# Shielding and saturation limits of a soft magnetic sleeve

## 1. Premises

SI units. Cylindrical coordinates $(r,\varphi,z)$, with $\varphi$ measured from the $x$ axis.

1. The sleeve is an infinitely long shell $a<r<b$ with wall thickness $t=b-a$. The bore, which holds the memory chip, and the exterior are nonmagnetic. Nothing depends on $z$.
2. A static uniform field $\mathbf B_0=\mu_0H_0\hat{\mathbf x}$, with $H_0>0$, is applied across the axis. The sleeve's own field vanishes at infinity. There are no free currents.
3. The wall is homogeneous, isotropic and free of hysteresis. With $\mathbf B=\mu_0(\mathbf H+\mathbf M)$ and relative permeability $\mu>1$,

$$\mathbf M=\begin{cases}(\mu-1)\,\mathbf H, & |\mathbf H|\le H_s,\\ M_s\,\mathbf H/|\mathbf H|, & |\mathbf H|\ge H_s,\end{cases}\qquad M_s=(\mu-1)H_s .$$

The saturation induction is defined as the induction at the knee of this law:

$$B_s=\mu\mu_0H_s,\qquad \mu_0M_s=(1-1/\mu)\,B_s .$$

The shielding factor of the unsaturated sleeve is $S=B_0/B_i$, where $B_i=\mu_0H_i$ is the field in the bore. The onset field $B_0^*$ is the applied field at which the first point of the wall reaches $B_s$.

## 2. Boundary-value problem

Without currents, $\nabla\times\mathbf H=0$ and the circulation of $\mathbf H$ around the axis is zero. Hence $\mathbf H=-\nabla\psi$ with a single-valued $\psi$. In an unsaturated wall, in the bore and outside, the permeability is constant, so $\nabla\cdot\mathbf B=0$ gives $\nabla^2\psi=0$ in each region. At $r=a$ and $r=b$, $H_\varphi$ and $B_r$ are continuous.

**Uniqueness.** Let two solutions for the same $B_0$ differ by $\delta\psi$, $\delta\mathbf H$, $\delta\mathbf B$. Since $\nabla\cdot\delta\mathbf B=0$,

$$\int\delta\mathbf B\cdot\delta\mathbf H\,dA=-\int\nabla\cdot(\delta\psi\,\delta\mathbf B)\,dA=0 .$$

The interface terms cancel by continuity. The term at infinity vanishes because a magnetised body has no net pole strength, so $\delta\psi$ falls at least as $1/r$. By premise 3, $\mathbf B$ is parallel to $\mathbf H$ and $|\mathbf B|$ rises strictly with $|\mathbf H|$, which makes the integrand positive wherever $\delta\mathbf H\ne0$. Thus $\delta\mathbf H=0$: a trial field that meets all conditions is the solution.

**Trial field.** The applied potential is $-H_0r\cos\varphi$. The harmonic functions with this angular dependence are $r\cos\varphi$ and $\cos\varphi/r$. Regularity on the axis and premise 2 leave

$$\psi=\begin{cases}-H_i\,r\cos\varphi, & r<a,\\ -(Cr+D/r)\cos\varphi, & a<r<b,\\ -(H_0r-E/r)\cos\varphi, & r>b.\end{cases}$$

The bore field is uniform and equal to $H_i\hat{\mathbf x}$. In the wall, $H_r=-\partial_r\psi$ and $H_\varphi=-r^{-1}\partial_\varphi\psi$ give

$$H_r=\Big(C-\frac{D}{r^2}\Big)\cos\varphi,\qquad H_\varphi=-\Big(C+\frac{D}{r^2}\Big)\sin\varphi. \tag{1}$$

## 3. Shielding factor

Continuity of $H_\varphi$ and $B_r$ at $r=a$:

$$C+\frac{D}{a^2}=H_i,\qquad \mu\Big(C-\frac{D}{a^2}\Big)=H_i .$$

Divide the second equation by $\mu$, then add and subtract:

$$C=\frac{\mu+1}{2\mu}H_i,\qquad D=\frac{\mu-1}{2\mu}\,a^2H_i. \tag{2}$$

The same conditions at $r=b$:

$$C+\frac{D}{b^2}=H_0-\frac{E}{b^2},\qquad \mu\Big(C-\frac{D}{b^2}\Big)=H_0+\frac{E}{b^2}.$$

Their difference fixes $E=(\mu^2-1)(b^2-a^2)H_i/(4\mu)$. Their sum eliminates $E$; with (2),

$$2H_0=(\mu+1)C-(\mu-1)\frac{D}{b^2}=\frac{H_i}{2\mu}\Big[(\mu+1)^2-(\mu-1)^2\frac{a^2}{b^2}\Big].$$

Insert $(\mu+1)^2=(\mu-1)^2+4\mu$ and divide by $2H_i$:

$$\boxed{S=1+\frac{(\mu-1)^2}{4\mu}\Big(1-\frac{a^2}{b^2}\Big)} \tag{3}$$

This holds for any wall thickness while the wall is unsaturated.

Define $\tau=t/(2b)$. Then $a/b=1-2\tau$ and $1-a^2/b^2=4\tau(1-\tau)$, so

$$S=1+\mu\tau\,(1-1/\mu)^2(1-\tau). \tag{4}$$

For $\mu\gg1$ and $\tau\ll1$ this becomes $S\simeq1+\mu t/(2b)$.

## 4. Onset of saturation

Square and add the components (1):

$$|\mathbf H|^2=C^2+\frac{D^2}{r^4}-\frac{2CD}{r^2}\cos2\varphi .$$

By (2), $C$ and $D$ are positive. At fixed $r$ the maximum therefore lies at $\varphi=\pm\pi/2$, where $|\mathbf H|=C+D/r^2$. This falls with $r$, so the peak is on the inner surface, along the two lines where that surface is tangent to the applied field. There $|\mathbf H|=C+D/a^2=H_i$, and the peak induction is

$$B_{\rm peak}=\mu B_i=\frac{\mu B_0}{S}. \tag{5}$$

The linear solution satisfies premise 3 as long as $B_{\rm peak}\le B_s$. Equality defines the onset:

$$\boxed{B_0^*=\frac{S}{\mu}B_s=B_s\Big[\frac1\mu+\Big(1-\frac1\mu\Big)^2\tau(1-\tau)\Big]} \tag{6}$$

By (5), the bore field at onset is $B_s/\mu$, whatever the radii.

**Thin wall of high permeability.** Divide (6) by $B_s\tau$ and use $1-2/\mu-\tau\le(1-1/\mu)^2(1-\tau)\le1$:

$$\frac{1}{\mu\tau}-\tau-\frac2\mu\;\le\;\frac{B_0^*}{B_s\tau}-1\;\le\;\frac1{\mu\tau}. \tag{7}$$

Both bounds are small when $\tau\ll1$ and $\mu\tau\gg1$. Hence

$$\boxed{B_0^*\simeq\frac{B_s\,t}{2b}}\qquad\text{for}\quad\frac1\mu\ll\frac{t}{2b}\ll1. \tag{8}$$

The left-hand condition is needed: for $t\to0$ at fixed $\mu$, (6) tends to $B_s/\mu$, whereas (8) tends to zero.

**Origin of the factor 2.** The plane $x=0$ cuts the wall twice. The flux per unit length through the two cuts follows from (1) and (2):

$$\Phi=2\mu\mu_0\int_a^b\Big(C+\frac{D}{r^2}\Big)dr=B_i\,t\Big[(\mu+1)+(\mu-1)\frac ab\Big].$$

For $\mu\to\infty$, (3) gives $\mu B_i\to4B_0/(1-a^2/b^2)$, so

$$\Phi\to\frac{4B_0t}{1-a/b}=4bB_0 .$$

The sleeve collects the applied flux from a width $4b$, twice its diameter, and carries it through a total width $2t$. The mean induction in the cuts is $2bB_0/t$. Setting this equal to $B_s$ reproduces (8).

## 5. Bound beyond the onset

Above $B_0^*$, (3) no longer applies, but $|\mathbf M|\le M_s$ still does. Each wall element is a line dipole with moment $\mathbf M\,dA$ per unit length. At displacement $\mathbf R$ from it, its potential is $\mathbf M\cdot\mathbf R\,dA/(2\pi R^2)$. Take the negative gradient, evaluate it on the axis, where $\mathbf R=-r\hat{\mathbf r}$, and sum over the wall:

$$\mathbf H(0)-H_0\hat{\mathbf x}=\frac1{2\pi}\int_{\rm wall}\frac{2(\mathbf M\cdot\hat{\mathbf r})\hat{\mathbf r}-\mathbf M}{r^2}\,dA. \tag{9}$$

The numerator equals $M_r\hat{\mathbf r}-M_\varphi\hat{\boldsymbol\varphi}$ and so has length $|\mathbf M|$. With $dA=r\,dr\,d\varphi$, the triangle inequality gives

$$|\mathbf B(0)-\mathbf B_0|\le B_c,\qquad B_c=\mu_0M_s\ln\frac ba. \tag{10}$$

The sleeve cannot cancel more than $B_c$ on its axis:

$$B_x(0)\ge B_0-B_c. \tag{11}$$

By (10), $B_0/|\mathbf B(0)|\to1$ as $B_0\to\infty$, so the shielding is lost. Under the conditions of (8), $\ln(b/a)\simeq t/b$ and $\mu_0M_s\simeq B_s$, which gives $B_c\simeq2B_0^*$.

**Check of (9) in the linear range.** With $\mathbf M=(\mu-1)\mathbf H$ and (1), the $x$ component of the numerator, $M_r\cos\varphi+M_\varphi\sin\varphi$, has the angular mean $-(\mu-1)D/r^2$. Then

$$H_i-H_0=-(\mu-1)D\int_a^b\frac{dr}{r^3}=-\frac{(\mu-1)^2}{4\mu}\Big(1-\frac{a^2}{b^2}\Big)H_i,$$

which is (3) again.

## 6. Rating and sizing

Let the memory tolerate a field up to $B_{\rm tol}$. Define the rated field $B_R$ as the largest applied field for which the wall is unsaturated and $B_i\le B_{\rm tol}$. From (3) and (6),

$$B_R=S\,\min\Big(B_{\rm tol},\frac{B_s}{\mu}\Big). \tag{12}$$

The dependence on $\mu$ follows from

$$\frac{\partial S}{\partial\mu}=\frac14\Big(1-\frac1{\mu^2}\Big)\Big(1-\frac{a^2}{b^2}\Big)>0,\qquad \frac{\partial}{\partial\mu}\frac S\mu=-\frac{(\mu+1)+(\mu-1)a^2/b^2}{2\mu^3}<0 .$$

- For $\mu<B_s/B_{\rm tol}$, leakage sets the rating. Then $B_R=SB_{\rm tol}$, which rises with $\mu$.
- For $\mu>B_s/B_{\rm tol}$, saturation sets the rating. Then $B_R=B_0^*$, which is proportional to $B_s$ and falls with $\mu$.

By (11), the tolerance is exceeded on the axis whenever $B_0>B_c+B_{\rm tol}$. The applied field at which the field somewhere in the bore first exceeds $B_{\rm tol}$ thus lies between $B_R$ and $B_c+B_{\rm tol}$.

To reach a rating $B_R\ge B_0$, (12) requires

$$S\ge S_{\rm req}=\max\Big(\frac{B_0}{B_{\rm tol}},\frac{\mu B_0}{B_s}\Big).$$

By (3), this is $1-a^2/b^2\ge q$ with $q=4\mu(S_{\rm req}-1)/(\mu-1)^2$. For a fixed bore and $0<q<1$, solving for $b$ gives

$$t\ge t_{\min}=a\Big(\frac1{\sqrt{1-q}}-1\Big). \tag{13}$$

For $q\ge1$ no thickness reaches the rating.

## 7. Numerical illustration

Model a high-induction CoFe sleeve by premise 3, with the assumed values $B_s$ = 2.3 T and $\mu$ = 1000. Assume a memory tolerance $B_{\rm tol}$ = 5 mT. The results belong to this model. The dimensions are $b$ = 5 mm and $t$ = 0.25 mm, so $a$ = 4.75 mm, $\tau$ = 0.0250 and $\mu\tau$ = 25.

| Quantity | Equation | Value |
|---|---|---|
| Shielding factor $S$ | (3) | 25.3 |
| Thin-wall form $1+\mu t/(2b)$ | limit of (4) | 26 |
| Onset field $B_0^*$ | (6) | 58.3 mT |
| Thin-wall onset $B_st/(2b)$ | (8) | 57.5 mT |
| Bore field at onset $B_s/\mu$ | (5) | 2.30 mT |
| Cancellation bound $B_c$ | (10) | 118 mT |

The onset field exceeds its thin-wall form by 1.3 %, within the upper bound of 4.0 % from (7).

The bore field at onset is below $B_{\rm tol}$, so saturation sets the rating: $B_R$ = 58.3 mT. The tolerance is first exceeded somewhere in the bore at an applied field between this value and 123 mT.

Equation (12) makes the rating $B_R$ the lower of the leakage limit $SB_{\rm tol}$ and the onset field $B_0^*$, plotted here against $\mu$ for $b$ = 5 mm, $t$ = 0.25 mm, $B_s$ = 2.3 T and $B_{\rm tol}$ = 5 mT. The rating rises with $\mu$ until the two curves cross at $\mu=B_s/B_{\rm tol}$ = 460, where it reaches 60.8 mT, and then falls slowly along $B_0^*$. Beyond the crossing the wall saturates first, so $SB_{\rm tol}$ is only an extrapolation of (3), and above the nearly constant bound $B_c+B_{\rm tol}$ the tolerance is exceeded however large $S$ is.

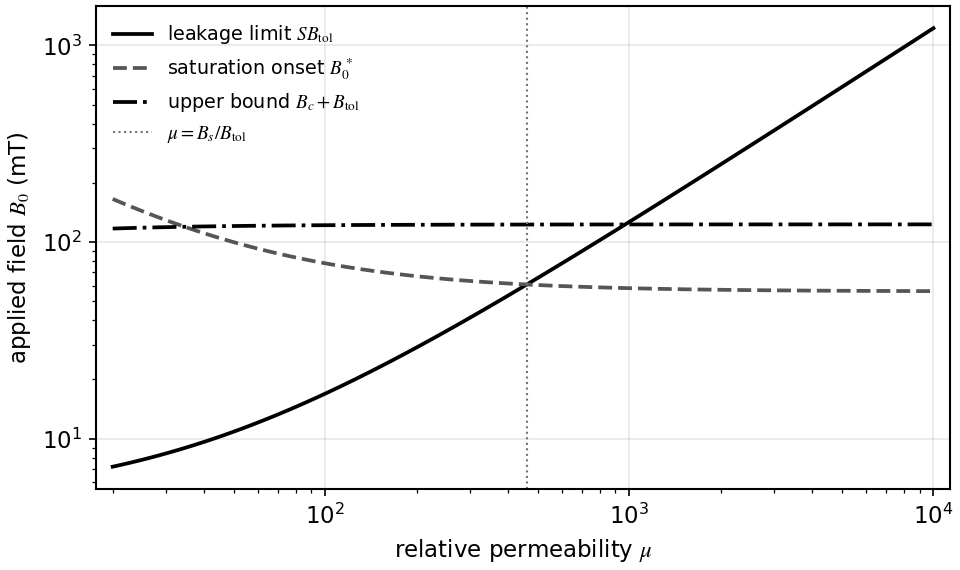

- **Applied field of 40 mT.** The peak wall induction is 1.58 T, below $B_s$. The bore field is 1.58 mT, within the tolerance.
- **Applied field of 150 mT.** The field is above the onset. By (11), the axis sees at least 32.1 mT, which exceeds the tolerance. Equation (3), used outside its range, would give 5.92 mT.
- **Higher permeability.** An assumed $\mu$ = 10000 at the same $B_s$ raises $S$ to 245 but lowers the onset to 56.3 mT. At 150 mT the axis still sees at least 32.0 mT.
- **Thicker wall.** With $\mu$ = 1000 and the same bore, a rating of 150 mT needs $S_{\rm req}$ = 65.2, that is $q$ = 0.257. Equation (13) gives $t_{\min}$ = 0.762 mm, and the bore field at that rating is 2.30 mT.